\section*{The insertion rate of a silylene from the reverse decomposition}

A silylene $\mathrm{A}$ inserts into hydrogen, and the product can split again:
\begin{equation}
\mathrm{AH_2}\;\rightleftharpoons\;\mathrm{A}+\mathrm{H_2}.
\label{eq:reaction}
\end{equation}
For $\mathrm{A}=\mathrm{SiCl_2}$ the molecule $\mathrm{AH_2}$ is dichlorosilane, $\mathrm{SiH_2Cl_2}$. The seven problems below turn a decomposition rate constant into an insertion rate constant, and a decomposition activation energy into an insertion activation energy.

\textbf{Conventions.} Square brackets denote amounts of substance per volume. All gases are ideal. The net rate of (\ref{eq:reaction}) per volume is
\begin{equation}
r=k_{\mathrm{dec}}[\mathrm{AH_2}]-k_{\mathrm{ins}}[\mathrm{A}][\mathrm{H_2}],
\label{eq:net}
\end{equation}
so $k_{\mathrm{dec}}$ is of first order and $k_{\mathrm{ins}}$ of second order. Both may depend on the temperature $T$ and on the concentration $[\mathrm{M}]$ of the bath gas, whose composition is fixed. The standard pressure is $p^\circ$, and $\Delta H^\circ$, $\Delta S^\circ$ and $\Delta G^\circ$ belong to (\ref{eq:reaction}) read from left to right, per mole of reaction, at the temperature $T$.

\subsection*{Problem 1: two equilibrium constants}

Define
\begin{equation}
K_c=\left(\frac{[\mathrm{A}][\mathrm{H_2}]}{[\mathrm{AH_2}]}\right)_{\mathrm{eq}},\qquad
K_p=\left(\frac{(p_{\mathrm{A}}/p^\circ)(p_{\mathrm{H_2}}/p^\circ)}{p_{\mathrm{AH_2}}/p^\circ}\right)_{\mathrm{eq}}.
\end{equation}
Express $K_c$ through $K_p$.

\emph{Predict first:} which of the two constants carries a unit, and which power of $T$ must connect them?

\textbf{Solution.} Each partial pressure is $p_j=[j]RT$. There are two such factors above the fraction line and one below it, so one factor $RT/p^\circ$ survives:
\begin{equation}
K_p=K_c\,\frac{RT}{p^\circ},\qquad K_c=\frac{K_p\,p^\circ}{RT}.
\label{eq:kc}
\end{equation}
$K_p$ is dimensionless, while $K_c$ is a concentration. The single power of $T$ comes from the one extra product molecule. With equal numbers of molecules on both sides the factors would cancel.

\subsection*{Problem 2: does the ratio survive the fall-off?}

At equilibrium $r=0$, and (\ref{eq:net}) gives $k_{\mathrm{dec}}/k_{\mathrm{ins}}=K_c$. During a reaction, however, the energised molecules need not have their equilibrium populations. Test the ratio in the following model.

Molecules of $\mathrm{AH_2}$ too cold to react form a reservoir of concentration $N$. Energised molecules occupy levels $i$ with concentrations $n_i$ and split with rate constants $k_i>0$. Every collision of an energised molecule returns it to the reservoir. These collisions have the frequency $\omega=Z[\mathrm{M}]$, where $Z$ depends on $T$ alone. Collisions fill level $i$ from the reservoir at the rate $\omega f_iN$, where $f_i$ is the equilibrium value of $n_i/N$. The reactants $\mathrm{A}$ and $\mathrm{H_2}$ are thermal and form level $i$ with the rate constant $a_i$. The sum of the $f_i$ is taken as much smaller than 1, so that $[\mathrm{AH_2}]$ is identified with $N$. The energised levels are in a steady state.

\emph{Predict first:} thin the bath gas, and fewer molecules are energised by collisions, so decomposition slows down. What happens to a molecule freshly formed by insertion when fewer collisions can cool it?

\textbf{Solution.} It splits again more often, so insertion slows down too. To see whether both slow down by the same factor, write the steady state of level $i$:
\begin{equation}
0=\omega f_iN+a_i[\mathrm{A}][\mathrm{H_2}]-(\omega+k_i)n_i .
\end{equation}
Solve for $n_i$ and insert it into the net production of $\mathrm{A}$:
\begin{equation}
r=\sum_i\left(k_in_i-a_i[\mathrm{A}][\mathrm{H_2}]\right)
=\sum_i\frac{\omega k_if_i}{\omega+k_i}\,N-\sum_i\frac{\omega a_i}{\omega+k_i}\,[\mathrm{A}][\mathrm{H_2}].
\end{equation}
Comparison with (\ref{eq:net}) identifies the two rate constants:
\begin{equation}
k_{\mathrm{dec}}=\sum_i\frac{\omega k_if_i}{\omega+k_i},\qquad
k_{\mathrm{ins}}=\sum_i\frac{\omega a_i}{\omega+k_i}.
\label{eq:levels}
\end{equation}

\emph{Pause:} which principle links $a_i$ to $k_i$?

Detailed balance does. At equilibrium the splitting and the formation of each level cancel separately, $k_if_iN=a_i[\mathrm{A}][\mathrm{H_2}]$, and therefore $a_i=k_if_i/K_c$. Every term of the second sum is then the matching term of the first sum divided by $K_c$:
\begin{equation}
\frac{k_{\mathrm{dec}}(T,[\mathrm{M}])}{k_{\mathrm{ins}}(T,[\mathrm{M}])}=K_c(T).
\label{eq:ratio}
\end{equation}
The collision frequency has dropped out. Within this model the ratio holds at every bath-gas concentration, provided that both rate constants are taken at the same $T$ and the same $[\mathrm{M}]$. The net rate becomes $r=k_{\mathrm{dec}}\left([\mathrm{AH_2}]-[\mathrm{A}][\mathrm{H_2}]/K_c\right)$.

\subsection*{Problem 3: the insertion rate constant}

Combine the first two results into a formula for $k_{\mathrm{ins}}$ that contains $K_p$. Check its unit, and check that the choice of $p^\circ$ does not matter.

\emph{Predict first:} if somebody doubles the standard pressure, by what factor does $K_p$ change?

\textbf{Solution.} Insert (\ref{eq:kc}) into (\ref{eq:ratio}):
\begin{equation}
k_{\mathrm{ins}}=\frac{k_{\mathrm{dec}}}{K_c}=k_{\mathrm{dec}}\,\frac{RT}{K_p\,p^\circ}.
\label{eq:kins}
\end{equation}
The quotient $RT/p^\circ$ is a volume per amount of substance. Multiplied by a reciprocal time, it gives the unit of a second-order rate constant.

By its definition $K_p$ is a quotient of partial pressures divided by one power of $p^\circ$. Doubling $p^\circ$ halves $K_p$, and the product $K_pp^\circ$ stays the same. A value of $K_p$ must therefore be used together with the standard pressure for which it was stated.

\subsection*{Problem 4: the activation energies}

Define the activation energy of a rate constant $k$ by its local slope,
\begin{equation}
E=RT^2\,\frac{\mathrm{d}\ln k}{\mathrm{d}T},
\label{eq:edef}
\end{equation}
and let $[\mathrm{M}]$ be fixed for now. Find $E_{\mathrm{dec}}-E_{\mathrm{ins}}$.

\emph{Predict first:} is the difference $\Delta H^\circ$, or does the factor $T$ in (\ref{eq:kins}) leave a trace? If it does, with which sign?

\textbf{Solution.} The logarithm of (\ref{eq:kins}) is
\begin{equation}
\ln k_{\mathrm{ins}}=\ln k_{\mathrm{dec}}+\ln T-\ln K_p+\mathrm{const}.
\end{equation}
Apply $RT^2\,\mathrm{d}/\mathrm{d}T$ term by term. The term $\ln T$ yields $RT$. For the last one, $\ln K_p=-\Delta G^\circ/(RT)$, and the Gibbs--Helmholtz equation gives
\begin{equation}
RT^2\,\frac{\mathrm{d}\ln K_p}{\mathrm{d}T}=\Delta H^\circ .
\end{equation}
Hence $E_{\mathrm{ins}}=E_{\mathrm{dec}}+RT-\Delta H^\circ$, or
\begin{equation}
E_{\mathrm{dec}}=E_{\mathrm{ins}}+\Delta H^\circ-RT .
\label{eq:energies}
\end{equation}
Here $\Delta H^\circ$ is the value at the temperature where the slopes are taken, so it may itself vary with $T$.

\emph{Pause:} what is $\Delta H^\circ-RT$ in thermodynamic terms?

For ideal gases $H=U+pV$, and one extra mole of gas adds $RT$ to $pV$. The difference of the activation energies is therefore the standard change of internal energy, $\Delta U^\circ$. This fits rate constants that are written in concentrations.

\emph{One more prediction:} suppose insertion is written as $\tilde k\,[\mathrm{A}]\,p_{\mathrm{H_2}}$ instead. Does the $RT$ remain?

Since $\tilde k=k_{\mathrm{ins}}/(RT)$, its activation energy is $\tilde E=E_{\mathrm{ins}}-RT$, and (\ref{eq:energies}) turns into $E_{\mathrm{dec}}=\tilde E+\Delta H^\circ$. The term $RT$ belongs to the convention for $k_{\mathrm{ins}}$, which must be known before an activation energy is converted.

\subsection*{Problem 5: which quantity is held fixed?}

A series of rate constants can be taken at fixed $[\mathrm{M}]$ or at fixed total pressure $p$. Let superscripts $\mathrm{M}$ and $p$ mark the corresponding activation energies. Relate them, and decide whether (\ref{eq:energies}) holds on both paths.

\emph{Predict first:} when the gas is heated at fixed pressure, does $[\mathrm{M}]$ rise or fall, and does this make the slope of $\ln k$ larger or smaller?

\textbf{Solution.} At fixed pressure $[\mathrm{M}]=p/(RT)$ falls as $1/T$. Describe the response to the bath gas by
\begin{equation}
\nu=\left(\frac{\partial\ln k}{\partial\ln[\mathrm{M}]}\right)_T .
\end{equation}
The chain rule gives
\begin{equation}
\left(\frac{\partial\ln k}{\partial T}\right)_p=\left(\frac{\partial\ln k}{\partial T}\right)_{[\mathrm{M}]}-\frac{\nu}{T},
\qquad E^{p}=E^{\mathrm{M}}-\nu RT .
\label{eq:path}
\end{equation}
For positive $\nu$ the slope at fixed pressure is the smaller one.

By (\ref{eq:ratio}) the logarithms of $k_{\mathrm{dec}}$ and $k_{\mathrm{ins}}$ differ by a function of $T$ alone, so both have the same $\nu$. The shift $\nu RT$ cancels from their difference, and (\ref{eq:energies}) holds on either path, provided that both activation energies belong to the same path. If the paths are mixed, an error remains:
\begin{equation}
E_{\mathrm{dec}}^{p}-E_{\mathrm{ins}}^{\mathrm{M}}=\Delta H^\circ-(1+\nu)RT .
\label{eq:mixed}
\end{equation}
Equal $T$ and equal $[\mathrm{M}]$ at one point suffice for the ratio of the rate constants. The slopes need a common direction as well.

\subsection*{Problem 6: a fall-off curve with one level}

Keep a single energised level in (\ref{eq:levels}), with population ratio $f$ and splitting rate constant $k_1$, both of which may depend on $T$. Write $k_{\mathrm{dec}}$ through its two limits, and find $\nu$ and $E_{\mathrm{dec}}^{\mathrm{M}}$.

\emph{Predict first:} towards which values should $\nu$ tend in a very dense and in a very thin bath gas?

\textbf{Solution.} For $\omega\to\infty$ the sum tends to $k_\infty=fk_1$. For $\omega\to0$ it tends to $\omega f=k_0[\mathrm{M}]$ with $k_0=Zf$. In these terms
\begin{equation}
k_{\mathrm{dec}}=\frac{\omega fk_1}{\omega+k_1}=\frac{k_\infty k_0[\mathrm{M}]}{k_\infty+k_0[\mathrm{M}]} .
\label{eq:lind}
\end{equation}
Differentiate $\ln k_{\mathrm{dec}}$ with respect to $\ln[\mathrm{M}]$:
\begin{equation}
\nu=1-\frac{k_0[\mathrm{M}]}{k_\infty+k_0[\mathrm{M}]}=\frac{k_\infty}{k_\infty+k_0[\mathrm{M}]} .
\label{eq:nu}
\end{equation}
It tends to 0 in the dense gas and to 1 in the thin gas.

Let $E_\infty$ and $E_0$ be the activation energies of $k_\infty$ and $k_0$ in the sense of (\ref{eq:edef}). At fixed $[\mathrm{M}]$ the product in the numerator of (\ref{eq:lind}) contributes $E_\infty+E_0$. The denominator removes $\nu E_\infty+(1-\nu)E_0$. What remains is
\begin{equation}
E_{\mathrm{dec}}^{\mathrm{M}}=(1-\nu)E_\infty+\nu E_0 .
\label{eq:edec}
\end{equation}
The same number $\nu$ thus fixes the response to the bath gas and the weights of the two activation energies.

\subsection*{Problem 7: dichlorosilylene and hydrogen}

Apply the chain to a model of $\mathrm{SiH_2Cl_2}\rightleftharpoons\mathrm{SiCl_2}+\mathrm{H_2}$ at 1150~K. The bath gas is hydrogen at 10000~Pa, the silicon species are traces, and therefore $[\mathrm{M}]=[\mathrm{H_2}]$. The standard pressure is 100000~Pa. The following values at this temperature are assumed parameters of the model:
\begin{itemize}
\item assumed reaction enthalpy $\Delta H^\circ$: 150~kJ/mol;
\item assumed reaction entropy $\Delta S^\circ$: 140~J/(mol\,K);
\item assumed high-pressure limit $k_\infty$: 0.3~s$^{-1}$, with assumed $E_\infty$: 320~kJ/mol;
\item assumed low-pressure coefficient $k_0$: 0.5~m$^3$/(mol\,s), with assumed $E_0$: 300~kJ/mol.
\end{itemize}
Find $k_{\mathrm{ins}}$, its activation energy on both paths, and the mean lifetime of $\mathrm{SiCl_2}$ against insertion. All results are those of the model.

\emph{Predict first:} in which order must the quantities be computed, and which of them need the bath-gas concentration?

\textbf{Solution.} \emph{Step 1, equilibrium.} This step needs no bath gas. From
\begin{equation}
K_p=\exp\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right)
\end{equation}
one obtains $K_p$ = 3.16.

\emph{Step 2, decomposition.} The bath-gas concentration $p/(RT)$ is 1.05~mol/m$^3$. Equation (\ref{eq:lind}) then gives $k_{\mathrm{dec}}$ = 0.191~s$^{-1}$, and (\ref{eq:nu}) gives $\nu$ = 0.365.

\emph{Step 3, insertion.} Equation (\ref{eq:kins}) yields $k_{\mathrm{ins}}$ = 5770~cm$^3$/(mol\,s). It refers to the same temperature and the same hydrogen pressure as $k_{\mathrm{dec}}$.

How far is insertion from its two limits at a given hydrogen pressure? The figure shows $k_{\mathrm{ins}}$ of the model against $p$ at a fixed temperature of 1150 K, together with the limits obtained by replacing $k_{\mathrm{dec}}$ in (\ref{eq:kins}) with $k_0[\mathrm{M}]$ or $k_\infty$. The limits cross at 5740 Pa, where the full result is half of either, and the curve bends gradually from one limit to the other.

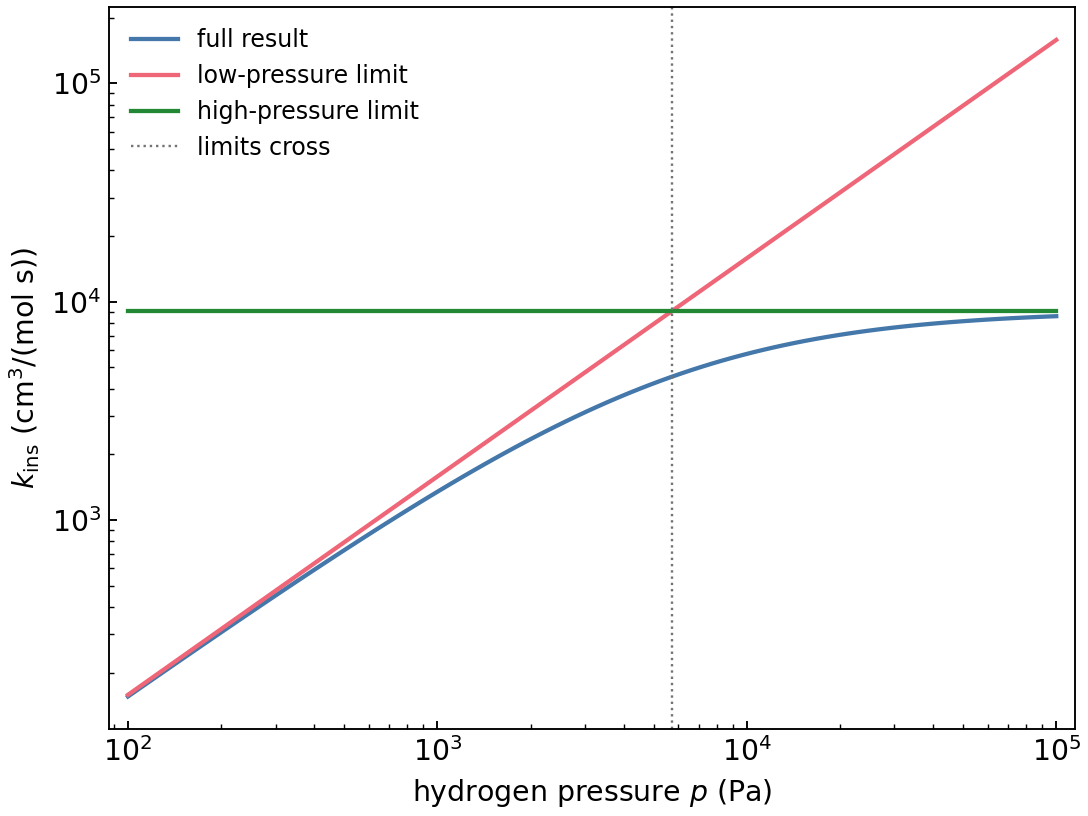

\emph{Pause before step 4:} $RT$ is 9.56~kJ/mol here. Will the insertion activation energy lie above or below $E_{\mathrm{dec}}-\Delta H^\circ$?

\emph{Step 4, activation energies.} It lies above by $RT$. Equation (\ref{eq:edec}) supplies the value for decomposition at fixed $[\mathrm{M}]$, (\ref{eq:path}) converts it to fixed pressure, and (\ref{eq:energies}) gives the insertion values:
\begin{center}
\begin{tabular}{lcc}
Path & $E_{\mathrm{dec}}$ (kJ/mol) & $E_{\mathrm{ins}}$ (kJ/mol)\\
\hline
fixed $[\mathrm{M}]$ & 312.7 & 172.3\\
fixed $p$ & 309.2 & 168.8
\end{tabular}
\end{center}
In each row the difference is $\Delta H^\circ-RT$, which is 140.4~kJ/mol. Taking $E_{\mathrm{dec}}$ from the second row and $E_{\mathrm{ins}}$ from the first would give 137.0~kJ/mol, as (\ref{eq:mixed}) states.

\emph{Step 5, lifetime.} One $\mathrm{SiCl_2}$ molecule inserts at the rate
\begin{equation}
k_{\mathrm{ins}}[\mathrm{H_2}]=k_{\mathrm{dec}}\,\frac{p}{K_p\,p^\circ},
\label{eq:pseudo}
\end{equation}
because $[\mathrm{H_2}]RT=p$. The mean lifetime against insertion is the reciprocal, 166~s.

\emph{Last prediction:} which silicon species is the more abundant one once the gas-phase reaction has reached equilibrium?

Setting $r=0$ gives
\begin{equation}
\left(\frac{[\mathrm{SiCl_2}]}{[\mathrm{SiH_2Cl_2}]}\right)_{\mathrm{eq}}=\frac{k_{\mathrm{dec}}}{k_{\mathrm{ins}}[\mathrm{H_2}]}=\frac{K_p\,p^\circ}{p},
\end{equation}
which is 31.6. The silylene is the more abundant species in this model. A tenfold hydrogen pressure at the same temperature would lower this ratio tenfold, whatever the values of $k_\infty$ and $k_0$, since the fall-off cancels from it.